# Why does a zero valence-band offset keep the levels spin degenerate, even without inversion symmetry?

I describe a heterostructure by the two-band Dirac Hamiltonian

$$H=\begin{pmatrix}E_c(\mathbf r)&v\,\boldsymbol\sigma\cdot\mathbf p\\ v\,\boldsymbol\sigma\cdot\mathbf p&E_v(\mathbf r)\end{pmatrix},\qquad E_c=\Delta+V+S,\qquad E_v=-\Delta+V-S .$$

It acts on a conduction spinor $\varphi$ and a valence spinor $\chi$. Here $\boldsymbol\sigma$ are the Pauli matrices, $v$ is a constant velocity, $2\Delta>0$ is the unmodulated gap, and $V$ and $S$ are real electrostatic-type and scalar potentials.

My structure has zero valence-band offset, so $V-S$ is constant, but $E_c$ has no inversion centre. Why should its levels form doublets, given that $\boldsymbol\sigma$ does not commute with $H$? What is the smallest matrix in which I can see this "spin symmetry", and its partner "pseudospin symmetry", by hand?

## Answer

The conserved quantity is a spin that acts differently on the two bands. Three plane waves suffice to show it, and their Hamiltonian splits into $2\times2$ blocks.

### The general statement

For $\mathbf p\neq0$ define $U=\boldsymbol\sigma\cdot\mathbf p/|\mathbf p|$. Since $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, this Hermitian operator obeys $U^2=1$ and $U\,\boldsymbol\sigma\cdot\mathbf p=|\mathbf p|$. The unitary operator $T=\mathrm{diag}(1,U)=T^{-1}$ gives

$$THT=\begin{pmatrix}E_c&v|\mathbf p|\\ v|\mathbf p|&UE_vU\end{pmatrix}.$$

If $V-S$ is constant, then $UE_vU=E_v$ and no Pauli matrix is left. So $THT$ consists of two identical spinless problems and commutes with $\boldsymbol\sigma/2$. Transforming back, the operators

$$\Lambda_i=\frac12\begin{pmatrix}\sigma_i&0\\0&U\sigma_iU\end{pmatrix}$$

commute with $H$ and obey $[\Lambda_x,\Lambda_y]=i\Lambda_z$ and its cyclic versions. Every level therefore consists of doublets, whatever the shape of $E_c$. This is **spin symmetry**.

If instead $V+S$ is constant, the same argument with $T=\mathrm{diag}(U,1)$ gives the conserved generators of **pseudospin symmetry**,

$$\tilde\Lambda_i=\frac12\begin{pmatrix}U\sigma_iU&0\\0&\sigma_i\end{pmatrix}.$$

Because $U$ is diagonal in momentum, both arguments survive projection onto any finite set of plane waves with nonzero momenta.

### Why two plane waves are too few

Let both band edges follow one real composition profile $f$:

$$E_c=\Delta+u f(\mathbf r),\qquad E_v=-\Delta+w f(\mathbf r).$$

Zero valence-band offset means $w=0$.

With two plane waves, $f$ has one independent off-diagonal element, and a shift of the origin makes it real. Now conjugate all amplitudes, multiply by $i\sigma_y$ and reverse the sign of $\chi$. This antiunitary operation, inversion combined with time reversal, commutes with the projected $H$ and squares to $-1$. By Kramers' theorem the levels are then paired for any $u$ and $w$, so the pairing says nothing about the offsets.

With three waves, the product $f_{10}f_{21}f_{02}$ of matrix elements is unchanged by shifting the origin. If it is not real, the profile has no inversion centre. Three is thus the smallest number of waves that can isolate the effect for a single profile.

### The three-wave model

Take a triangular lateral superlattice of period $d$, uniform along $z$, and set $p_z=0$. Keep the three equivalent zone-corner waves

$$\mathbf k_j=\kappa(\cos\theta_j,\sin\theta_j,0),\qquad \theta_j=\frac{2\pi j}{3},\qquad \kappa=\frac{4\pi}{3d},$$

with $j$ counted modulo 3, and choose

$$f(\mathbf r)=-2\sum_{j=0}^{2}\sin\big[(\mathbf k_{j+1}-\mathbf k_j)\cdot\mathbf r\big].$$

Then $f_{j+1,j}=\langle\mathbf k_{j+1}|f|\mathbf k_j\rangle=i$ and the diagonal elements vanish. The product around the triangle is $-i$, so inversion symmetry is broken. The model is defined as $H$ projected onto these waves, a $12\times12$ matrix (three waves, two bands, two spins).

The combinations

$$|l\rangle=\frac1{\sqrt3}\sum_j e^{il\theta_j}|\mathbf k_j\rangle,\qquad l=-1,0,1\pmod 3,$$

diagonalise the profile, with eigenvalues

$$f_l=2\sin\frac{2\pi l}{3},\qquad f_0=0,\qquad f_{\pm1}=\pm\sqrt3 .$$

Write $s=+1$ for $\uparrow$ and $s=-1$ for $\downarrow$ along $z$. On the wave $\mathbf k_j$, the operator $U$ flips the spin $s$ and multiplies by $e^{is\theta_j}$, so

$$U|l,s\rangle=|l+s,-s\rangle .$$

The conduction state $|l,s\rangle$ therefore couples to a single valence state, $|l+s,-s\rangle$. With $P=\hbar v\kappa$, the matrix falls into six blocks:

$$H_{ls}=\begin{pmatrix}\epsilon_c&P\\P&\epsilon_v\end{pmatrix},\qquad \epsilon_c=\Delta+uf_l,\qquad \epsilon_v=-\Delta+wf_{l+s}.$$

Their eigenvalues are

$$E^{\pm}_{ls}=\frac{\epsilon_c+\epsilon_v}{2}\pm\sqrt{\frac{(\epsilon_c-\epsilon_v)^2}{4}+P^2}.\tag{1}$$

Both symmetries can be read off:

- For $w=0$, the energy does not depend on $s$. The blocks $(l,\uparrow)$ and $(l,\downarrow)$ form a spin doublet and share the orbital state of their **conduction** component.
- For $u=0$, the energy depends on $l$ and $s$ through $\tilde l=l+s \pmod 3$ alone. The blocks $(\tilde l-1,\uparrow)$ and $(\tilde l+1,\downarrow)$ form a pseudospin doublet and share the orbital state of their **valence** component.

### Numbers

Assume the model parameters $\Delta$ = 100 meV, $v$ = 10⁶ m/s, $d$ = 30 nm and a modulation amplitude $u_0$ = 10 meV. Then $P$ = 91.9 meV, and (1) gives these upper levels $E^+_{ls}$ in meV:

| $l$ | $s$ | $\tilde l$ | $u=u_0,\ w=0$ (spin) | $u=0,\ w=u_0$ (pseudospin) | $u=w=u_0$ (neither) |
|---|---|---|---|---|---|
| $-1$ | $\uparrow$ | $0$ | 120.91 | 135.82 | 120.91 |
| $-1$ | $\downarrow$ | $1$ | 120.91 | 138.23 | 123.62 |
| $0$ | $\uparrow$ | $1$ | 135.82 | 138.23 | 138.23 |
| $0$ | $\downarrow$ | $-1$ | 135.82 | 133.65 | 133.65 |
| $1$ | $\uparrow$ | $-1$ | 150.97 | 133.65 | 149.03 |
| $1$ | $\downarrow$ | $0$ | 150.97 | 135.82 | 150.97 |

The spin column pairs equal $l$, the pseudospin column pairs equal $\tilde l$, and the last column has six distinct levels.

The levels change partners as the modulation moves from the conduction edge to the valence edge: the three spin doublets at $w=0$ (left) split and regroup into three pseudospin doublets at $u=0$ (right). The curves are the upper levels (1) at fixed $u+w=u_0$ = 10 meV, with $\Delta$ = 100 meV and $P$ = 91.9 meV. Between the two ends the six levels are distinct, apart from isolated crossings.

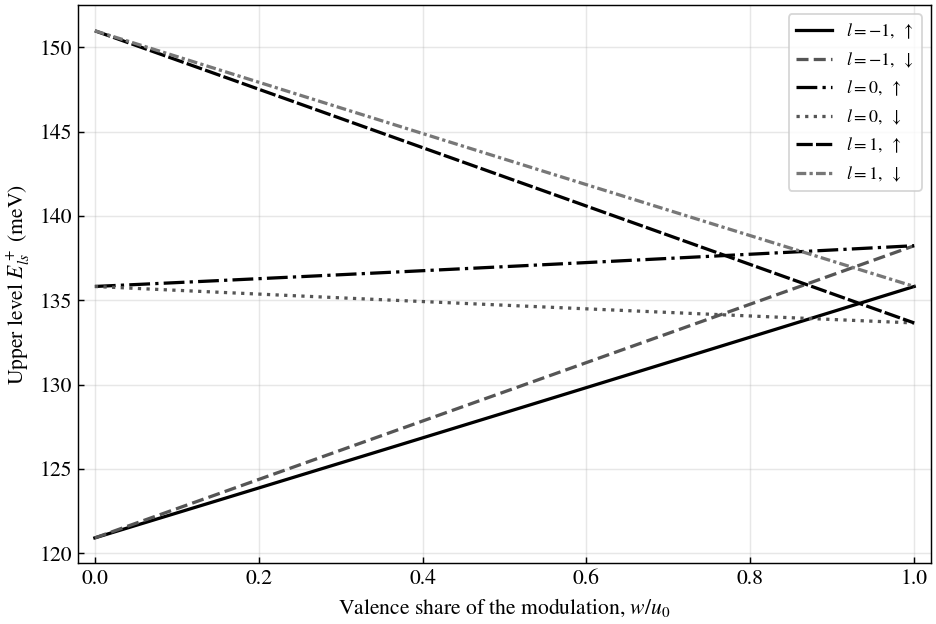

The valence weight of an upper level is

$$W=\frac{\partial E^+_{ls}}{\partial\epsilon_v}=\frac12\left[1-\frac{\epsilon_c-\epsilon_v}{\sqrt{(\epsilon_c-\epsilon_v)^2+4P^2}}\right].$$

Since $W>0$ and $f_{l+1}\ne f_{l-1}$, any nonzero $w$ separates $E^+_{l\uparrow}$ from $E^+_{l\downarrow}$. For $l=0$ the splitting is odd in $w$:

$$E^+_{0\uparrow}-E^+_{0\downarrow}=2\sqrt3\,W_0\,w+O(w^3),$$

where $W_0$ = 0.132 is the weight at $w=0$. At $w=u_0$ the linear term is 4.57 meV, and (1) gives 4.58 meV.

### Comparison with the general generators

The two components of a block have opposite ordinary spin, so an upper level has $\langle\sigma_z\rangle=s(1-2W)$. For $l=0$ and $w=0$ its magnitude is 0.736. In contrast, $U\sigma_zU$ gives $s$ on the valence state $|l+s,-s\rangle$, so the whole block has the sharp value $\Lambda_z=s/2$.

The raising operator $\Lambda_+=\Lambda_x+i\Lambda_y$ takes the conduction state $|l,\downarrow\rangle$ to $|l,\uparrow\rangle$. On the valence state it acts in three steps: $U$, spin raising, and $U$ again,

$$|l-1,\uparrow\rangle\to|l,\downarrow\rangle\to|l,\uparrow\rangle\to|l+1,\downarrow\rangle .$$

It thus maps the basis of block $(l,\downarrow)$ onto that of block $(l,\uparrow)$. Between these blocks the commutator is

$$[H,\Lambda_+]=H_{l\uparrow}-H_{l\downarrow}=\begin{pmatrix}0&0\\0&w\,(f_{l+1}-f_{l-1})\end{pmatrix}.$$

It vanishes for every $u$ if and only if $w=0$, which is the general condition that $V-S$ be constant.

### The same equation in the continuum

For $E_v=-\Delta$ and $E\neq-\Delta$, the lower row of the Dirac equation gives $\chi=v\,\boldsymbol\sigma\cdot\mathbf p\,\varphi/(E+\Delta)$. The upper row becomes spin independent:

$$\left[\frac{v^2p^2}{E+\Delta}+V+S\right]\varphi=(E-\Delta)\varphi .\tag{2}$$

In the three-wave model $v^2p^2=P^2$ and $V+S=uf_l$. Equation (2) then reads $(E-\Delta-uf_l)(E+\Delta)=P^2$, whose roots are (1) at $w=0$.

Now set $\hbar=v=1$ and $\Delta=m$. For $E>-m$, (2) is a Schrödinger equation with mass $\mu=(E+m)/2$ and eigenvalue $E-m$, so the three-dimensional oscillator and hydrogen spectra carry over. Let $n_r$ be the radial quantum number and $L$ the orbital angular momentum of $\varphi$.

For $V=S=Kr^2/4$ with $K>0$, the potential is $Kr^2/2$ and the frequency is $\sqrt{K/\mu}$. Hence

$$(E-m)\sqrt{E+m}=\sqrt{2K}\left(N+\tfrac32\right),\qquad N=2n_r+L .$$

For $V=S=-a/r$ with $a>0$, the potential is $-2a/r$, so $E-m=-\mu(2a)^2/(2n^2)$. Solving for $E$ gives

$$E=m\,\frac{n^2-a^2}{n^2+a^2},\qquad n=n_r+L+1 .$$

Neither spectrum depends on the total angular momentum $J$. For $L\ge1$ the states $J=L\pm\tfrac12$ are therefore degenerate, by the same symmetry that pairs $(l,\uparrow)$ with $(l,\downarrow)$ in the three-wave model.